# The Stefan–Boltzmann law

Radiation in equilibrium at the absolute temperature $T$ has the energy density $u=aT^4$, and a small hole in its enclosure emits the power $\sigma T^4$ per unit area. Statistical mechanics gives the fourth power together with the constants $a$ and $\sigma$. Thermodynamics gives the fourth power from a separate set of premises.

## 1. Premises and conventions

Write $k_B$ for the Boltzmann constant, $\hbar$ for the reduced Planck constant, $c$ for the speed of light and $\beta=1/(k_BT)$. The radiation fills a volume $V$ and has the energy $U$, the energy density $u=U/V$, the pressure $P$, the entropy $S$ and the Helmholtz free energy $F=U-TS$.

The statistical derivation rests on four premises.

1. **Modes.** The electromagnetic field occupies an empty cube of side $L$ with periodic boundary conditions. Each allowed wave vector $\mathbf q\neq 0$ carries two transverse polarizations, both with the angular frequency $\omega=cq$, where $q=|\mathbf q|$.
2. **Quantization.** Each mode is an independent oscillator with the energies $n\hbar\omega$, where $n=0,1,2,\dots$ is its number of photons. Energy and pressure are measured relative to the ground state of the field in the same volume.
3. **Equilibrium.** The field is described by the canonical ensemble at the temperature $T$. The reservoir absorbs and emits photons without shifting the energy levels, so the total photon number is unconstrained.
4. **Large volume.** Quantities per unit volume are taken in the limit $Lk_BT/(\hbar c)\to\infty$.

## 2. Counting the modes

Periodicity requires a plane wave $e^{i\mathbf q\cdot\mathbf r}$ to repeat after a displacement $L$ along each axis. Hence

$$\mathbf q=\frac{2\pi}{L}(l_x,l_y,l_z)$$

with integers $l_x,l_y,l_z$ of either sign. The allowed wave vectors form a cubic lattice, and each occupies the volume $(2\pi/L)^3=(2\pi)^3/V$ in wave-vector space.

> **Predict.** How does the number of modes in a narrow interval $d\omega$ depend on $\omega$ and on $V$? Start from the shape of the region that these modes fill in wave-vector space.

They fill a spherical shell of radius $q$ and thickness $dq$, whose volume is $4\pi q^2\,dq$. Measured in the thermal unit $k_BT/(\hbar c)$, the lattice spacing is $2\pi\hbar c/(Lk_BT)$. It tends to zero by premise 4, so a sum over modes becomes an integral. Divide the volume of the shell by the volume per lattice point and multiply by the two polarizations:

$$2\cdot\frac{4\pi q^2\,dq}{(2\pi)^3/V}=\frac{Vq^2\,dq}{\pi^2}.$$

With $q=\omega/c$ this is the number of modes between $\omega$ and $\omega+d\omega$,

$$g(\omega)\,d\omega=\frac{V\omega^2}{\pi^2c^3}\,d\omega. \tag{1}$$

It is proportional to the volume and to the square of the frequency.

## 3. The energy of one mode

A state of the field is a list of photon numbers $n_j$, one for each mode $j$, and its energy is $\sum_j n_j\hbar\omega_j$. The partition function $Z$ is the sum of the Boltzmann factors of all such lists.

> **Predict.** Which premise allows $Z$ to be written as a product with one factor for each mode?

Premise 2 makes the energy additive, so each Boltzmann factor is a product. Premise 3 completes the step: since no condition ties the $n_j$ to a fixed total, each is summed from zero to infinity independently of the others. Thus

$$Z=\prod_j z_j,\qquad z_j=\sum_{n=0}^{\infty}e^{-n\beta\hbar\omega_j}=\frac{1}{1-e^{-\beta\hbar\omega_j}}. \tag{2}$$

The geometric series converges because $\beta\hbar\omega_j>0$. In the canonical ensemble $U=-\partial\ln Z/\partial\beta$ at fixed volume. Since $\ln Z=\sum_j\ln z_j$, a mode of frequency $\omega$ contributes the mean energy

$$\bar\varepsilon(\omega)=\frac{\partial}{\partial\beta}\ln\left(1-e^{-\beta\hbar\omega}\right)=\frac{\hbar\omega\,e^{-\beta\hbar\omega}}{1-e^{-\beta\hbar\omega}}=\frac{\hbar\omega}{e^{\beta\hbar\omega}-1}. \tag{3}$$

This energy does not depend on the direction of $\mathbf q$. In the large-volume limit the modes are spread uniformly over directions, so the equilibrium radiation is isotropic.

## 4. The energy density

Multiply the number of modes (1) by the energy per mode (3), integrate and divide by $V$:

$$u=\frac{\hbar}{\pi^2c^3}\int_0^\infty\frac{\omega^3\,d\omega}{e^{\beta\hbar\omega}-1}. \tag{4}$$

The integrand with its prefactor is Planck's spectral energy density. The volume has cancelled, so $u$ is a function of temperature alone.

> **Predict.** Can you find the power of $T$ in (4) without evaluating the integral?

Substitute $x=\beta\hbar\omega$. The limits remain zero and infinity, and $\omega^3\,d\omega=(k_BT/\hbar)^4x^3\,dx$. Therefore

$$u=\frac{(k_BT)^4}{\pi^2\hbar^3c^3}\int_0^\infty\frac{x^3\,dx}{e^x-1}. \tag{5}$$

The remaining integral is a pure number. Three of the four powers of $T$ come from the mode count $\omega^2\,d\omega$. The fourth comes from the mean energy of a mode, which at fixed $x$ is proportional to $k_BT$.

The plot below shows Planck's spectral energy density per unit photon energy $\hbar\omega$ at $T_0$ = 5772 K, the temperature used later for the Sun, and at $3T_0/4$ and $T_0/2$. Halving the temperature lowers the peak by the factor $2^3$ and compresses the curve along the energy axis by the factor 2. The area under the curve, which is $u$, therefore falls by the factor $2^4$.

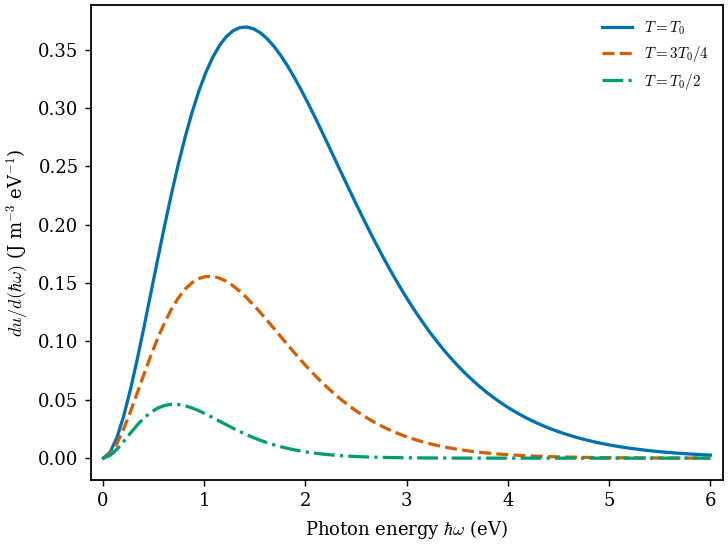

To evaluate the number, expand the integrand for $x>0$ with the geometric series

$$\frac{1}{e^x-1}=\frac{e^{-x}}{1-e^{-x}}=\sum_{m=1}^{\infty}e^{-mx}.$$

Every term is positive, so the monotone convergence theorem permits integration term by term. Three integrations by parts give $\int_0^\infty x^3e^{-mx}\,dx=6/m^4$, and hence

$$\int_0^\infty\frac{x^3\,dx}{e^x-1}=6\sum_{m=1}^{\infty}\frac{1}{m^4}.$$

The sum follows from the Fourier series of $y^2$ on the interval $-\pi\le y\le\pi$. This function is even and has the mean value $\pi^2/3$. Two integrations by parts give its cosine coefficients,

$$b_m=\frac1\pi\int_{-\pi}^{\pi}y^2\cos(my)\,dy=\frac{4(-1)^m}{m^2}.$$

Parseval's theorem, which holds for a square-integrable function, equates the mean square to the squared mean plus $\tfrac12\sum_m b_m^2$:

$$\frac{1}{2\pi}\int_{-\pi}^{\pi}y^4\,dy=\frac{\pi^4}{5}=\frac{\pi^4}{9}+8\sum_{m=1}^{\infty}\frac1{m^4}.$$

Solving for the sum gives $\pi^4/90$, so

$$\int_0^\infty\frac{x^3\,dx}{e^x-1}=\frac{\pi^4}{15}. \tag{6}$$

Insert this into (5) to obtain the law for the energy density:

$$\boxed{u=aT^4,\qquad a=\frac{\pi^2k_B^4}{15\,\hbar^3c^3}.} \tag{7}$$

## 5. Pressure and entropy

The free energy is $F=-k_BT\ln Z$. With (1), (2) and the same substitution $x=\beta\hbar\omega$,

$$F=k_BT\int_0^\infty g(\omega)\ln\left(1-e^{-\beta\hbar\omega}\right)d\omega=\frac{V(k_BT)^4}{\pi^2\hbar^3c^3}\int_0^\infty x^2\ln\left(1-e^{-x}\right)dx.$$

> **Predict.** Which operation turns the last integral into (6), and what factor does it bring?

Integrate by parts, using $x^3/3$ as the antiderivative of $x^2$. The derivative of the logarithm is $1/(e^x-1)$, so

$$\int_0^\infty x^2\ln\left(1-e^{-x}\right)dx=\left[\frac{x^3}{3}\ln\left(1-e^{-x}\right)\right]_0^\infty-\frac13\int_0^\infty\frac{x^3\,dx}{e^x-1}=-\frac{\pi^4}{45}.$$

The bracket vanishes at both ends: it behaves as $\tfrac13x^3\ln x$ near zero and as $-\tfrac13x^3e^{-x}$ at large $x$. Thus $F=-\tfrac13aVT^4$, and differentiation gives

$$P=-\left(\frac{\partial F}{\partial V}\right)_T=\frac13aT^4=\frac u3,\qquad S=-\left(\frac{\partial F}{\partial T}\right)_V=\frac43aVT^3. \tag{8}$$

These results reproduce (7), since $F+TS=\left(-\tfrac13+\tfrac43\right)aVT^4=aVT^4$.

## 6. The thermodynamic derivation

Now set aside premises 1 to 4 and the results drawn from them, and start from the following three.

- **A.** The equilibrium state of the radiation is fixed by $T$ and $V$. It obeys $dU=T\,dS-P\,dV$, and its free energy has continuous second derivatives.
- **B.** The energy density is positive and independent of the volume: $U=V\,u(T)$.
- **C.** The radiation is isotropic and travels along straight rays at the speed $c$. A portion with the energy $E$ carries the momentum $E/c$ along its ray.

### The pressure from momentum transfer

Take a flat element of wall with the area $dA$. Let $\theta$ be the angle between a ray and the normal pointing into the wall, and let $\phi$ be the azimuth, so that the element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\phi$. By isotropy, the rays within $d\Omega$ hold the fraction $d\Omega/(4\pi)$ of the energy density. Those that reach the element in the time $dt$ lie in a slanted cylinder of base $dA$ and height $c\,dt\cos\theta$. They bring the energy

$$dE=\frac{cu}{4\pi}\cos\theta\;d\Omega\,dA\,dt. \tag{9}$$

> **Predict.** Let the element be a mirror. How many factors of $\cos\theta$ appear in the integral for the pressure?

There are two. One is already in (9), and the second selects the normal component of the momentum. Reflection reverses that component, so the mirror receives the momentum $2\cos\theta\,dE/c$. Divide by $dA\,dt$ and integrate over the hemisphere of incoming directions:

$$P=\frac{u}{2\pi}\int_0^{2\pi}d\phi\int_0^{\pi/2}\cos^2\theta\,\sin\theta\,d\theta=\frac{u}{2\pi}\cdot2\pi\cdot\frac13=\frac u3. \tag{10}$$

This agrees with (8) and has been obtained without quantization.

### The energy equation

Premise A gives, for a change of volume at constant temperature,

$$\left(\frac{\partial U}{\partial V}\right)_T=T\left(\frac{\partial S}{\partial V}\right)_T-P.$$

It also gives $dF=-S\,dT-P\,dV$. The mixed second derivatives of $F$ are equal, which yields the Maxwell relation $(\partial S/\partial V)_T=(\partial P/\partial T)_V$. Substitution eliminates the entropy:

$$\left(\frac{\partial U}{\partial V}\right)_T=T\left(\frac{\partial P}{\partial T}\right)_V-P. \tag{11}$$

> **Predict.** Insert $U=Vu(T)$ and $P=u/3$ into (11). Which differential equation results, and where does the number 4 come from?

By premise B the left side is $u$. By (10) the right side is $\tfrac13T\,du/dT-\tfrac13u$. Multiplying by 3 and collecting the terms in $u$ gives

$$T\frac{du}{dT}=3u+u=4u.$$

The 4 is the 3 of $P=u/3$ plus the 1 from the term $-P$ in (11). Since $u>0$, the variables separate as $du/u=4\,dT/T$, and integration gives

$$u=CT^4. \tag{12}$$

The constant $C$ is independent of $T$ by construction and independent of $V$ by premise B. Any positive $C$ satisfies (10) and (11), so this argument leaves its value open. Comparison with the statistical result (7) fixes $C=a$.

> **Predict.** Would $P=u/3$ and equation (11) force the fourth power if premise B were dropped?

They would not. Consider a gas with a fixed number $N$ of particles and the equations of state $P=Nk_BT/V$ and $U=3Nk_BT$. It satisfies $P=u/3$ with $u=U/V$. It also satisfies (11), because both sides are zero. Yet its energy density $3Nk_BT/V$ is linear in $T$. This gas violates premise B, since its energy density falls when it expands at constant temperature. Premise B is therefore needed, and for radiation equation (4) derives it from the statistical premises.

## 7. The flux through a hole

Open a hole in a thin wall of an enclosure that holds equilibrium radiation. Assume that the radiation crosses the hole along straight rays, as in premise C, and that the loss leaves the interior state unchanged. Let $J$ be the outgoing power per unit area of the hole.

> **Predict.** The energy density is $u$ and the speed is $c$. Is $J$ equal to $cu$, to $cu/2$ or to $cu/4$?

Define the radiance $I$ as the power per unit solid angle and per unit area perpendicular to the ray. The projected area of an element is $dA\cos\theta$, so (9) states that

$$I=\frac{cu}{4\pi} \tag{13}$$

in every direction. Integrate over the outgoing hemisphere:

$$J=I\int_0^{2\pi}d\phi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi I=\frac{cu}{4}.$$

The factor $1/4$ is the product of two halves. Half of the energy moves toward the wall, and the mean normal velocity of that half is $c/2$. Inserting (7) gives the Stefan–Boltzmann law:

$$\boxed{J=\sigma T^4,\qquad \sigma=\frac{ca}{4}=\frac{\pi^2k_B^4}{60\,\hbar^3c^2}.} \tag{14}$$

It holds under premises 1 to 4 together with the two assumptions about the hole. The fundamental constants give $a$ = 7.566 × 10⁻¹⁶ J m⁻³ K⁻⁴ and $\sigma$ = 5.670 × 10⁻⁸ W m⁻² K⁻⁴.

### From the hole to a black surface

A surface is called black if it absorbs all radiation that falls on it. Assume that its emission is set by its own temperature and is independent of its surroundings.

> **Predict.** What radiance must a black surface at the temperature $T$ have? Imagine it inside an enclosure at the same temperature.

In equilibrium the radiation next to the surface is isotropic, so the rays leaving the surface have the radiance (13). A black surface reflects and transmits nothing, so these rays consist entirely of its own emission. By the assumption just made, the emission stays the same when the enclosure is removed. A black surface therefore has the radiance $I=\sigma T^4/\pi$ in every outward direction and emits the flux (14).

## 8. Illustration: the solar constant

Model the Sun as a black sphere of radius $R$ at a uniform temperature $T$, radiating steadily into empty space. A small flat detector at the distance $d>R$ from the center faces the sphere. The solar constant $G$ is the power per unit area that this detector receives at the distance of the Earth.

The angular radius $\theta_s$ is the angle at the detector between the direction to the center and a ray tangent to the sphere. The tangent is perpendicular to the radius at the point of contact, so $\sin\theta_s=R/d$.

> **Predict.** Do you need $R$ and $d$ separately to find $G$, or is the angular radius enough?

By (14) the sphere emits the power $4\pi R^2\sigma T^4$. Nothing is absorbed on the way, so the same power crosses the concentric sphere of radius $d$, over which symmetry spreads it uniformly. Thus $4\pi d^2G=4\pi R^2\sigma T^4$, or

$$G=\sigma T^4\,\frac{R^2}{d^2}=\sigma T^4\sin^2\theta_s. \tag{15}$$

The temperature and the angular radius are enough.

Take $T$ = 5772 K and, as an assumed parameter of the model, an angular radius of 16 minutes of arc. The steps of the calculation are:

| Quantity | Formula | Value |
|---|---|---|
| Angular radius | $\theta_s$ | 0.004654 rad |
| Flux at the surface | $J=\sigma T^4$ | 6.294 × 10⁷ W m⁻² |
| Geometric factor | $\sin^2\theta_s$ | 2.166 × 10⁻⁵ |

By (15), the solar constant of the model is the product of the last two entries:

$G=\sigma T^4\sin^2\theta_s$ = **1363 W m⁻²**.